\paragraph{At the symbols $f_L$ and $f_T$.}
Take a uniform, unpolarised electron gas in its ground state, with density $n$, electron mass $m$ and a rigid neutralising background, in $d=2$ or $3$ dimensions. A small displacement field $\mathbf u$ varies as $\exp(i\mathbf q\cdot\mathbf r-i\omega t)$ with $\omega>0$; physical fields are the real parts. The velocity is $\mathbf v=\partial_t\mathbf u$ and the density change is $\delta n=-n\nabla\cdot\mathbf u$. The exchange--correlation (xc) kernels are defined by the xc force per volume, split into parts along ($L$) and across ($T$) the wave vector:
\begin{equation}
F_{L,T}=-n^2q^2f_{L,T}\,u_{L,T}. \label{eq:def}
\end{equation}
The longitudinal part equals $-n\nabla\delta V_{xc}$ with the potential $\delta V_{xc}=f_L\,\delta n$. The limit $q\to0$ is taken at fixed $\omega$, and any limit $\omega\to0$ afterwards.

\paragraph{At the word ``viscoelastic''.}
The premise is that $F_i=\partial_j\sigma_{ij}$ as $q\to0$, with a symmetric stress linear in the local gradients of $\mathbf u$. Rotation and reflection symmetry leave one response to compression and one to shear:
\begin{equation}
\sigma_{ij}=\delta_{ij}\nabla\cdot(K_{xc}\mathbf u+\zeta\mathbf v)+\mu_{xc}S_{ij}[\mathbf u]+\eta S_{ij}[\mathbf v], \label{eq:stress}
\end{equation}
where $S_{ij}[\mathbf w]=\partial_iw_j+\partial_jw_i-(2/d)\delta_{ij}\nabla\cdot\mathbf w$ is traceless. The bulk and shear moduli $K_{xc},\mu_{xc}$ and the viscosities $\zeta,\eta$ are real functions of $\omega$. Once $\mathbf v$ is expressed through $\mathbf u$, they combine into a complex bulk modulus $\tilde K$ and a complex shear modulus $\tilde\mu$, and $\nabla\to i\mathbf q$ gives
\begin{equation}
\mathbf F=-\tilde K\,\mathbf q(\mathbf q\cdot\mathbf u)-\tilde\mu\left[q^2\mathbf u+\left(1-\frac2d\right)\mathbf q(\mathbf q\cdot\mathbf u)\right].
\end{equation}
Choosing $\mathbf u$ along and then across $\mathbf q$, and comparing with \eqref{eq:def}, we find
\begin{equation}
n^2f_L=\tilde K+c_d\,\tilde\mu,\qquad n^2f_T=\tilde\mu,\qquad c_d=2-\frac2d. \label{eq:moduli}
\end{equation}

\paragraph{A wrong attempt.}
The step taken in this comment is wrong, and so is its answer. Replace the time derivative by a factor $i\omega$:
\begin{equation}
\mathbf v=i\omega\mathbf u,\qquad \tilde K=K_{xc}+i\omega\zeta,\qquad \tilde\mu=\mu_{xc}+i\omega\eta\qquad\text{(wrong)}. \label{eq:slip}
\end{equation}
For $d=3$, equation \eqref{eq:moduli} then gives
\begin{equation}
\begin{aligned}
n^2f_L&=K_{xc}+\tfrac43\mu_{xc}+i\omega\left(\zeta+\tfrac43\eta\right),\\
n^2f_T&=\mu_{xc}+i\omega\eta
\end{aligned}
\qquad\text{(wrong)}. \label{eq:wrong}
\end{equation}

\paragraph{The symptom: friction that supplies energy.}
By \eqref{eq:def}, the xc force does work on the moving electrons at the mean rate per volume
\begin{equation}
P=\langle\mathbf F\cdot\mathbf v\rangle=\tfrac12n^2q^2\omega\,|u|^2\operatorname{Im}f \label{eq:power}
\end{equation}
for either polarisation. With $v_F$ the Fermi velocity, small $q$ ensures $\omega>qv_F+\hbar q^2/2m$. The frequency then lies above the particle--hole continuum, where the kinetic and Hartree forces do no mean work, so a drive that sustains the wave supplies the power $-P$. A gas in its ground state cannot give up energy. Hence $P\le0$ and $\operatorname{Im}f_{L,T}\le0$.

The sign of $\eta$ follows without complex numbers. For $u_y=u_0\cos(qx-\omega t)$, equation \eqref{eq:stress} gives $F_y=-q^2(\mu_{xc}u_y+\eta v_y)$ and
\begin{equation}
P=-\tfrac12\eta q^2\omega^2u_0^2. \label{eq:real}
\end{equation}
Thus $\eta\ge0$, and we take $\eta>0$. Inserting \eqref{eq:wrong} into \eqref{eq:power} gives instead $P=+\tfrac12\eta q^2\omega^2u_0^2$: the ground state would deliver energy in every cycle.

\paragraph{The same symptom in the plasmon.}
For $d=3$ a longitudinal mode satisfies $1=(e^2/\varepsilon_0q^2+f_L)\chi_0$, with $e$ the elementary charge. Above the continuum the Lindhard function has the expansion
\begin{equation}
\chi_0=\frac{nq^2}{m\omega^2}\left[1+\frac35\frac{v_F^2q^2}{\omega^2}+O(q^4)\right].
\end{equation}
Put $\omega_p^2=ne^2/\varepsilon_0m$ and take $f_L$ smooth near $\omega_p$. To order $q^2$,
\begin{equation}
\omega=\omega_p+\frac{q^2}{2\omega_p}\left[\frac35v_F^2+\frac nm f_L(\omega_p)\right]. \label{eq:plasmon}
\end{equation}
The amplitude varies as $\exp(t\operatorname{Im}\omega)$, so the positive $\operatorname{Im}f_L$ of \eqref{eq:wrong} makes an undriven plasmon grow.

\paragraph{The faulty line.}
It is \eqref{eq:slip}. The rule $\partial_t\to i\omega$ belongs to the time factor $\exp(+i\omega t)$, whereas \eqref{eq:power} and the amplitude law were obtained with $\exp(-i\omega t)$. At real $\omega$ the mixture replaces each kernel by its complex conjugate.

\paragraph{The mended derivation.}
Differentiating $\exp(-i\omega t)$ gives $\mathbf v=-i\omega\mathbf u$. Equation \eqref{eq:stress} then yields $\tilde K=K_{xc}-i\omega\zeta$ and $\tilde\mu=\mu_{xc}-i\omega\eta$, and \eqref{eq:moduli} becomes
\begin{equation}
\begin{aligned}
n^2f_L&=K_{xc}+c_d\,\mu_{xc}-i\omega(\zeta+c_d\,\eta),\\
n^2f_T&=\mu_{xc}-i\omega\eta,
\end{aligned} \label{eq:right}
\end{equation}
with $c_3=4/3$ and $c_2=1$. So $n^2f_T$ is the spectrum of shear and $n^2(f_L-c_df_T)$ that of compression: each has a modulus as its real part and $-\omega$ times a viscosity as its imaginary part. Equation \eqref{eq:power} now agrees with \eqref{eq:real}, and \eqref{eq:plasmon} gives decay:
\begin{equation}
\operatorname{Im}\omega=-\Gamma,\qquad \Gamma=\frac{q^2}{2mn}\left(\zeta+\tfrac43\eta\right)_{\omega=\omega_p}. \label{eq:gamma}
\end{equation}

\paragraph{At the limit $\omega\to0$.}
Two further premises enter. First, $\mu_{xc}$ and $\eta$ have finite limits, with $\eta(0)>0$. Second, a slow uniform compression carries the gas through its ground states with no loss at first order in $\omega$, so that $\zeta(0)=0$. With $e_{xc}$ the xc energy per electron, the xc pressure is $p_{xc}=n^2\,de_{xc}/dn$. The stress of such a compression is $-\delta_{ij}(dp_{xc}/dn)\,\delta n$, and comparison with \eqref{eq:stress} gives
\begin{equation}
K_{xc}(0)=n\frac{dp_{xc}}{dn}=n^2\frac{d^2(ne_{xc})}{dn^2}. \label{eq:bulk}
\end{equation}
Equation \eqref{eq:right} therefore implies
\begin{equation}
f_L(0)-c_df_T(0)=\frac{d^2(ne_{xc})}{dn^2},\qquad
\lim_{\omega\to0}\frac{\operatorname{Im}f_T}{\operatorname{Im}f_L}=\frac1{c_d}. \label{eq:limits}
\end{equation}
The ratio is $3/4$ in three dimensions and $1$ in two. Complex conjugation changes neither the real parts nor the ratio of the imaginary parts. The wrong kernels \eqref{eq:wrong} thus pass both checks in \eqref{eq:limits}, which cannot reveal the slip.

\paragraph{The size of the error where $K$ is near zero.}
In place of caesium take a model alkali metal: three-dimensional jellium with an assumed $r_s=6$, where $n=3/[4\pi(r_sa_0)^3]$ and $a_0$ is the Bohr radius. All numbers below are the model's. With $k_F=(3\pi^2n)^{1/3}$, the Fermi energy is $E_F=1.39$~eV, and $\hbar\omega_p=3.21$~eV.

For $e_{xc}$ assume the exchange energy $-3e^2k_F/16\pi^2\varepsilon_0$. It scales as $n^{1/3}$, so \eqref{eq:bulk} gives $K_{xc}=\tfrac49ne_{xc}$. The kinetic energy $\tfrac35E_F$ per electron gives likewise $K_0=\tfrac23nE_F$. The total bulk modulus $K=K_0+K_{xc}$ then nearly vanishes:
\begin{equation}
\frac K{K_0}=1-\frac1{\pi k_Fa_0}=0.0048.
\end{equation}
Assume also $\mu_{xc}=0.05\,nE_F$, $\eta=0.03\,\hbar n$ and $\zeta=0$, with all four coefficients constant from zero frequency to beyond $\omega_p$. Choose $q=0.2\,k_F$, for which $\omega_p$ lies above the continuum. The kernels at $\omega_p$, and the plasmon to order $q^2$, come out as follows.

\begin{center}
\begin{tabular}{lrr}
 & mended & wrong\\
\hline
$\operatorname{Re}f_L$ (meV\,nm$^3$) & $-111$ & $-111$\\
$\operatorname{Im}f_L$ (meV\,nm$^3$) & $-17.2$ & $17.2$\\
$\operatorname{Re}f_T$ (meV\,nm$^3$) & $9.33$ & $9.33$\\
$\operatorname{Im}f_T$ (meV\,nm$^3$) & $-12.9$ & $12.9$\\
$\hbar(\operatorname{Re}\omega-\omega_p)$ (meV) & $14.6$ & $14.6$\\
$\hbar\operatorname{Im}\omega$ (meV) & $-2.23$ & $2.23$\\
amplitude factor after 500 fs & $0.184$ & $5.43$\\
\hline
\end{tabular}
\end{center}

The relative error of a kernel, $2|\operatorname{Im}f|/|f|$, is 30.5\% for $f_L$ and 162\% for $f_T$. The growth cannot be blamed on the small bulk modulus, because $K$ does not appear in \eqref{eq:gamma}. The slip turns a decay time $1/\Gamma=296$~fs into a growth time of the same length, and after 500 fs it overstates the plasmon amplitude by the factor $\exp(2\Gamma t)=29.5$.

The plot below follows the amplitude of the undriven plasmon in time, relative to its initial value, for $r_s=6$, $q=0.2\,k_F$, $\eta=0.03\,\hbar n$ and $\zeta=0$. The mended kernel makes it decay as $\exp(-\Gamma t)$, whereas the wrong one makes it grow as $\exp(+\Gamma t)$ with nothing to supply the energy. At $t=1/\Gamma$ the two factors are already 0.368 and 2.72.

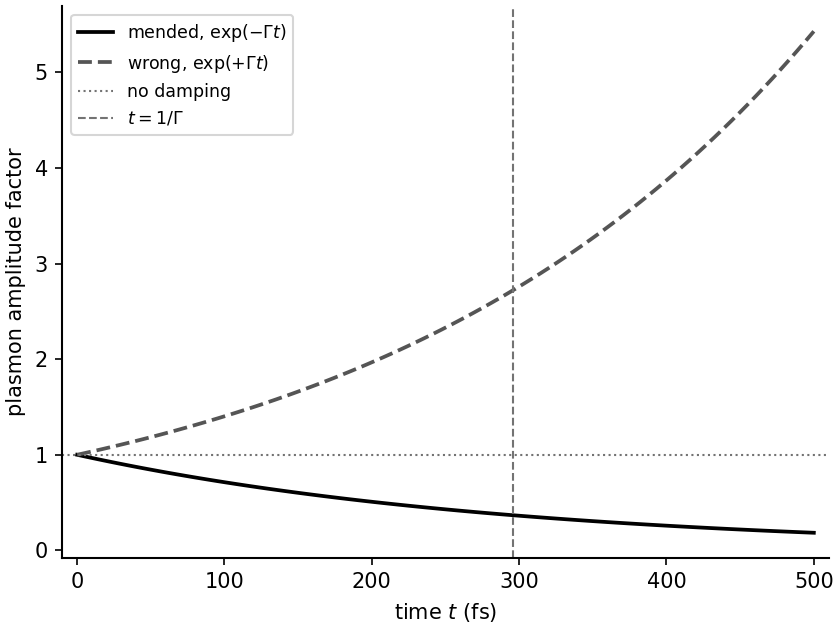

